# Bloch waves and stop bands of a two-layer Bragg stack

**Conventions.** Layers 1 and 2 alternate along $z$, with thicknesses $d_1,d_2$ and period $\Lambda=d_1+d_2$. They are isotropic, lossless and non-magnetic, with frequency-independent real indices $n_j$ and $\varepsilon_j=n_j^2$. Fields vary as $e^{i(\beta x-\omega t)}$ with real $\beta$. The normal wavenumber and the phase thickness of a layer are

$$k_j=\sqrt{n_j^2\omega^2/c^2-\beta^2},\qquad \varphi_j=k_jd_j ,$$

and $\beta<n_j\omega/c$ in both layers, so that $k_j>0$. In s polarisation the electric field points along $y$; in p polarisation the magnetic field does.

## Problem 1: One layer as a matrix

Find two field quantities that are continuous at every interface, and the matrix that carries them across a layer.

**Solution.** Let $u(z)$ be the amplitude of $E_y$ (s) or $H_y$ (p). Maxwell's curl equations give the other tangential field:

$$\text{s: } H_x=\frac{i}{\omega\mu_0}\,u',\qquad \text{p: } E_x=\frac{1}{i\omega\varepsilon_0\varepsilon_j}\,u' .$$

Tangential fields are continuous. Hence $u$ and $v=w_ju'$ are continuous, with $w_j=1$ for s and $w_j=1/\varepsilon_j$ for p.

Inside a layer $u''=-k_j^2u$. Starting from $u(0)$ and $u'(0)=v(0)/w_j$, the solution is

$$u(z)=u(0)\cos k_jz+\frac{v(0)}{w_jk_j}\sin k_jz .$$

Define $p_j=w_jk_j$, that is

$$p_j=k_j\ \text{(s)},\qquad p_j=k_j/\varepsilon_j\ \text{(p)} .$$

Evaluating $u$ and $v=w_ju'$ at $z=d_j$ gives

$$\begin{pmatrix}u\\v\end{pmatrix}_{d_j}=M_j\begin{pmatrix}u\\v\end{pmatrix}_{0},\qquad
M_j=\begin{pmatrix}\cos\varphi_j&\dfrac{\sin\varphi_j}{p_j}\\ -p_j\sin\varphi_j&\cos\varphi_j\end{pmatrix},$$

and $\det M_j=\cos^2\varphi_j+\sin^2\varphi_j=1$.

## Problem 2: The Bloch dispersion relation

Find the Bloch wavenumber $K$ of the infinite stack. Show that a semi-infinite stack reflects all the incident power when $|\cos K\Lambda|>1$.

**Solution.** One period, layer 1 first, is described by $M=M_2M_1$. A Bloch wave is multiplied by $\lambda=e^{iK\Lambda}$ per period, so $\lambda$ is an eigenvalue of $M$. Since $\det M=1$, the other eigenvalue is $1/\lambda$, and the trace is $\lambda+1/\lambda=2\cos K\Lambda$. The diagonal elements of $M$ are

$$M_{11}=\cos\varphi_1\cos\varphi_2-\frac{p_1}{p_2}\sin\varphi_1\sin\varphi_2,\qquad
M_{22}=\cos\varphi_1\cos\varphi_2-\frac{p_2}{p_1}\sin\varphi_1\sin\varphi_2 .$$

Half their sum is the dispersion relation:

$$\boxed{\cos K\Lambda=\cos\varphi_1\cos\varphi_2-\frac12\left(\frac{p_1}{p_2}+\frac{p_2}{p_1}\right)\sin\varphi_1\sin\varphi_2}$$

The right side is real. If its magnitude is below 1, $K$ is real and the wave propagates. If its magnitude exceeds 1, the eigenvalues are real and one of them has $|\lambda|<1$. That wave decays into the stack.

The time-averaged power flow along $z$ is proportional to $\operatorname{Im}(u^*v)$, with the same positive factor in both layers. It does not depend on $z$, because

$$\frac{d}{dz}\operatorname{Im}(u^*v)=\operatorname{Im}\left(w_j|u'|^2-w_jk_j^2|u|^2\right)=0 .$$

In the decaying wave, however, it is multiplied by $|\lambda|^2<1$ per period. Both statements hold together if the flow is zero. A semi-infinite stack then takes up no power, and its reflectance is 1. Such a frequency range is a stop band.

## Problem 3: A compact stop-band criterion

Rewrite the condition $|\cos K\Lambda|>1$ in terms of the interface contrast

$$r=\frac{|p_1-p_2|}{p_1+p_2},\qquad 0\le r<1 .$$

**Solution.** Let $\Sigma=\varphi_1+\varphi_2$ and $\Delta=\varphi_1-\varphi_2$, and abbreviate $S=\frac12(p_1/p_2+p_2/p_1)$. The product formulas for sines and cosines give

$$\cos K\Lambda=\tfrac12\left[(1+S)\cos\Sigma+(1-S)\cos\Delta\right].$$

From the definition of $r$,

$$1+S=\frac{(p_1+p_2)^2}{2p_1p_2}=\frac{2}{1-r^2},\qquad S-1=\frac{(p_1-p_2)^2}{2p_1p_2}=\frac{2r^2}{1-r^2},$$

and therefore

$$\cos K\Lambda=\frac{\cos\Sigma-r^2\cos\Delta}{1-r^2} .$$

Adding this to 1, or subtracting it from 1, and using half angles gives

$$1+\cos K\Lambda=\frac{2}{1-r^2}\left[\cos^2\tfrac{\Sigma}{2}-r^2\cos^2\tfrac{\Delta}{2}\right],$$

$$1-\cos K\Lambda=\frac{2}{1-r^2}\left[\sin^2\tfrac{\Sigma}{2}-r^2\sin^2\tfrac{\Delta}{2}\right].$$

A stop band occurs where one of the brackets is negative:

- **odd order** ($\cos K\Lambda<-1$): $\left|\cos\frac{\Sigma}{2}\right|<r\left|\cos\frac{\Delta}{2}\right|$
- **even order** ($\cos K\Lambda>1$): $\left|\sin\frac{\Sigma}{2}\right|<r\left|\sin\frac{\Delta}{2}\right|$

## Problem 4: The quarter-wave stack at normal incidence

Let $n_1d_1=n_2d_2=\lambda_0/4$, where $\lambda_0=2\pi c/\omega_0$ is the design wavelength in vacuum. Take $\beta=0$ and $n_1\ne n_2$. Find the width of the first stop band, the fate of the even orders, and the decay per period at $\omega_0$.

**Solution.** Both phases equal $\varphi=\pi\omega/(2\omega_0)$, so $\Sigma/2=\varphi$ and $\Delta=0$. For s polarisation $p_j\propto n_j$, and for p polarisation $p_j\propto1/n_j$. Both give

$$r=\frac{|n_1-n_2|}{n_1+n_2} .$$

*Odd orders.* The criterion becomes $|\cos\varphi|<r$. Around $\varphi=\pi/2$ this means $|\varphi-\pi/2|<\arcsin r$. The edges and the full width $\Delta\omega$ are

$$\frac{\omega_\pm}{\omega_0}=1\pm\frac2\pi\arcsin r,\qquad
\boxed{\frac{\Delta\omega}{\omega_0}=\frac4\pi\arcsin\frac{|n_1-n_2|}{n_1+n_2}}$$

*Even orders.* The criterion becomes $|\sin\varphi|<0$, which no frequency satisfies. The even-order gaps are closed.

*Decay.* At $\omega_0$ the phases are $\pi/2$, and $M$ is diagonal with elements $-p_1/p_2$ and $-p_2/p_1$. The decaying wave changes sign and shrinks by the ratio of the smaller to the larger index in each period.

## Problem 5: The same stack at oblique incidence

Light arrives from vacuum at a fixed angle $\theta$ to the normal, and $1<n_1<n_2$. Find equations for the edges of the first stop band, and show that the second one opens.

**Solution.** Now $\beta=(\omega/c)\sin\theta$. With the refraction angles $\theta_j$,

$$k_j=\frac{\omega}{c}\,n_j\cos\theta_j,\qquad \cos\theta_j=\sqrt{1-\frac{\sin^2\theta}{n_j^2}} .$$

The contrasts of the two polarisations are

$$r_s=\frac{n_2\cos\theta_2-n_1\cos\theta_1}{n_2\cos\theta_2+n_1\cos\theta_1},\qquad
r_p=\left|\frac{n_2\cos\theta_1-n_1\cos\theta_2}{n_2\cos\theta_1+n_1\cos\theta_2}\right| .$$

With $x=\omega/\omega_0$ the phases are $\varphi_j=\frac{\pi}{2}x\cos\theta_j$, so $\Sigma/2=ax$ and $|\Delta|/2=bx$, where

$$a=\frac\pi4(\cos\theta_1+\cos\theta_2),\qquad b=\frac\pi4(\cos\theta_2-\cos\theta_1)\ge0 .$$

*First stop band.* Assume $\cos\theta_2<3\cos\theta_1$. Then $b<a/2$, and $bx<\pi/2$ for $0<ax<\pi$. The slope of $g(x)=\cos ax/\cos bx$ has the sign of

$$-a\sin ax\cos bx+b\cos ax\sin bx .$$

For $ax<\pi/2$ this is negative because $a\sin ax>b\sin bx$ and $\cos bx\ge\cos ax$. For $\pi/2\le ax<\pi$ the first term is negative and the second is not positive. So $g$ falls steadily from 1 to a value not above $-1$, and for $r>0$ it passes $r$ and $-r$ once each:

$$\boxed{\cos ax_-=r\cos bx_-,\qquad \cos ax_+=-r\cos bx_+}$$

The band contains $x=\pi/(2a)=2/(\cos\theta_1+\cos\theta_2)$. This reference point moves up in frequency as $\theta$ grows.

*Second stop band.* At $ax=\pi$ the even-order criterion reads $0<r\sin(\pi b/a)$. For $\theta>0$ and $r>0$ it is fulfilled, since $b>0$. The gap that was closed at normal incidence is open. Its edges are the nearest roots of $\sin ax=r\sin bx$ below $\pi/a$ and of $\sin ax=-r\sin bx$ above it.

*Zero contrast in p polarisation.* Setting $p_1=p_2$ gives $n_2^4(n_1^2-\sin^2\theta)=n_1^4(n_2^2-\sin^2\theta)$, or

$$\sin^2\theta=\frac{n_1^2n_2^2}{n_1^2+n_2^2} .$$

If the right side exceeds 1, no angle of incidence from vacuum makes $r_p$ vanish.

## Problem 6: A porous-silicon multilayer at oblique incidence

Model a porous-silicon multilayer as a semi-infinite quarter-wave stack with the assumed indices $n_1=$ 1.5 and $n_2=$ 2.5. The design wavelength is 800 nm, and light arrives from vacuum at 45°. Find the layer thicknesses, the first two stop bands, and the wavelengths that lie in the first stop band of both polarisations at this angle as well as at normal incidence.

**Solution.** The thicknesses $\lambda_0/(4n_j)$ are $d_1=$ 133 nm and $d_2=$ 80 nm. At the oblique angle $\cos\theta_1=$ 0.882 and $\cos\theta_2=$ 0.959, which meet the condition $\cos\theta_2<3\cos\theta_1$. Problem 4 gives the first row below, and the edge equations of Problem 5 give the other two.

| First stop band | $r$ | $\omega_-/\omega_0$ | $\omega_+/\omega_0$ | $\Delta\omega/\omega_0$ | Vacuum wavelengths (nm) |
|---|---|---|---|---|---|
| normal incidence | 0.250 | 0.839 | 1.16 | 0.322 | 689 to 953 |
| oblique, s | 0.289 | 0.884 | 1.29 | 0.404 | 621 to 905 |
| oblique, p | 0.210 | 0.940 | 1.23 | 0.292 | 649 to 851 |

At this angle the s band is wider than the normal-incidence band, and the p band is narrower. The p band lies inside the s band, so it is also the range that the first stop bands of the two polarisations have in common.

The part of this range that lies in the first stop band at normal incidence runs from the lower p edge to the upper normal-incidence edge. In vacuum wavelength this is 689 nm to 851 nm, and it includes the design wavelength.

The second stop band, closed at normal incidence, now has the width $\Delta\omega/\omega_0=$ 0.0525 for s and 0.0382 for p polarisation.

Zero p contrast would require $\sin^2\theta=$ 1.65, which exceeds 1. For light from vacuum, the first p stop band of this model stack therefore stays open at every angle of incidence.

The two p edges draw closer together as the angle grows but never meet, while the two s edges move apart. The curves are the edges of the first stop band, in units of $\omega_0$, from normal to grazing incidence for $n_1=$ 1.5 and $n_2=$ 2.5. Both lower edges stay below the horizontal line, which marks the upper edge at normal incidence, so a range of frequencies just below this line lies in the first stop band of both polarisations at every angle.

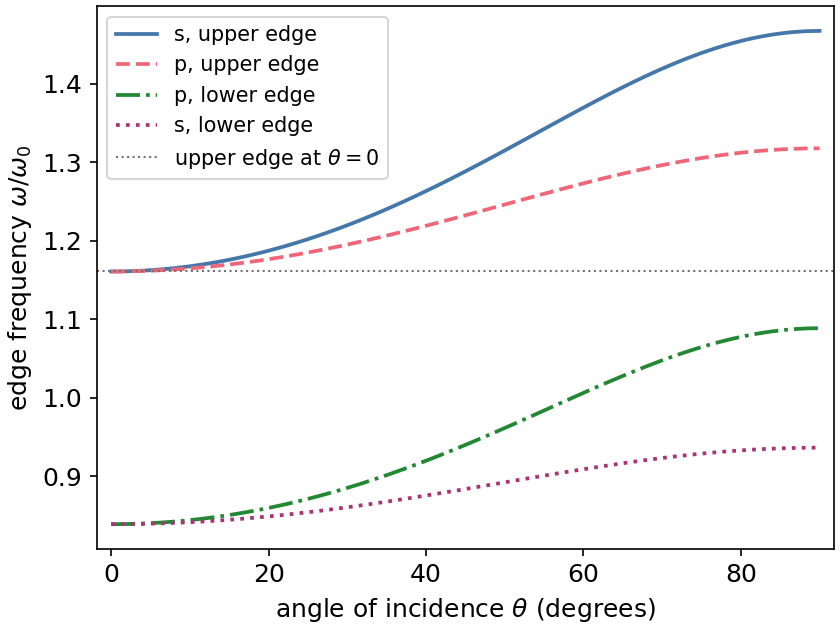

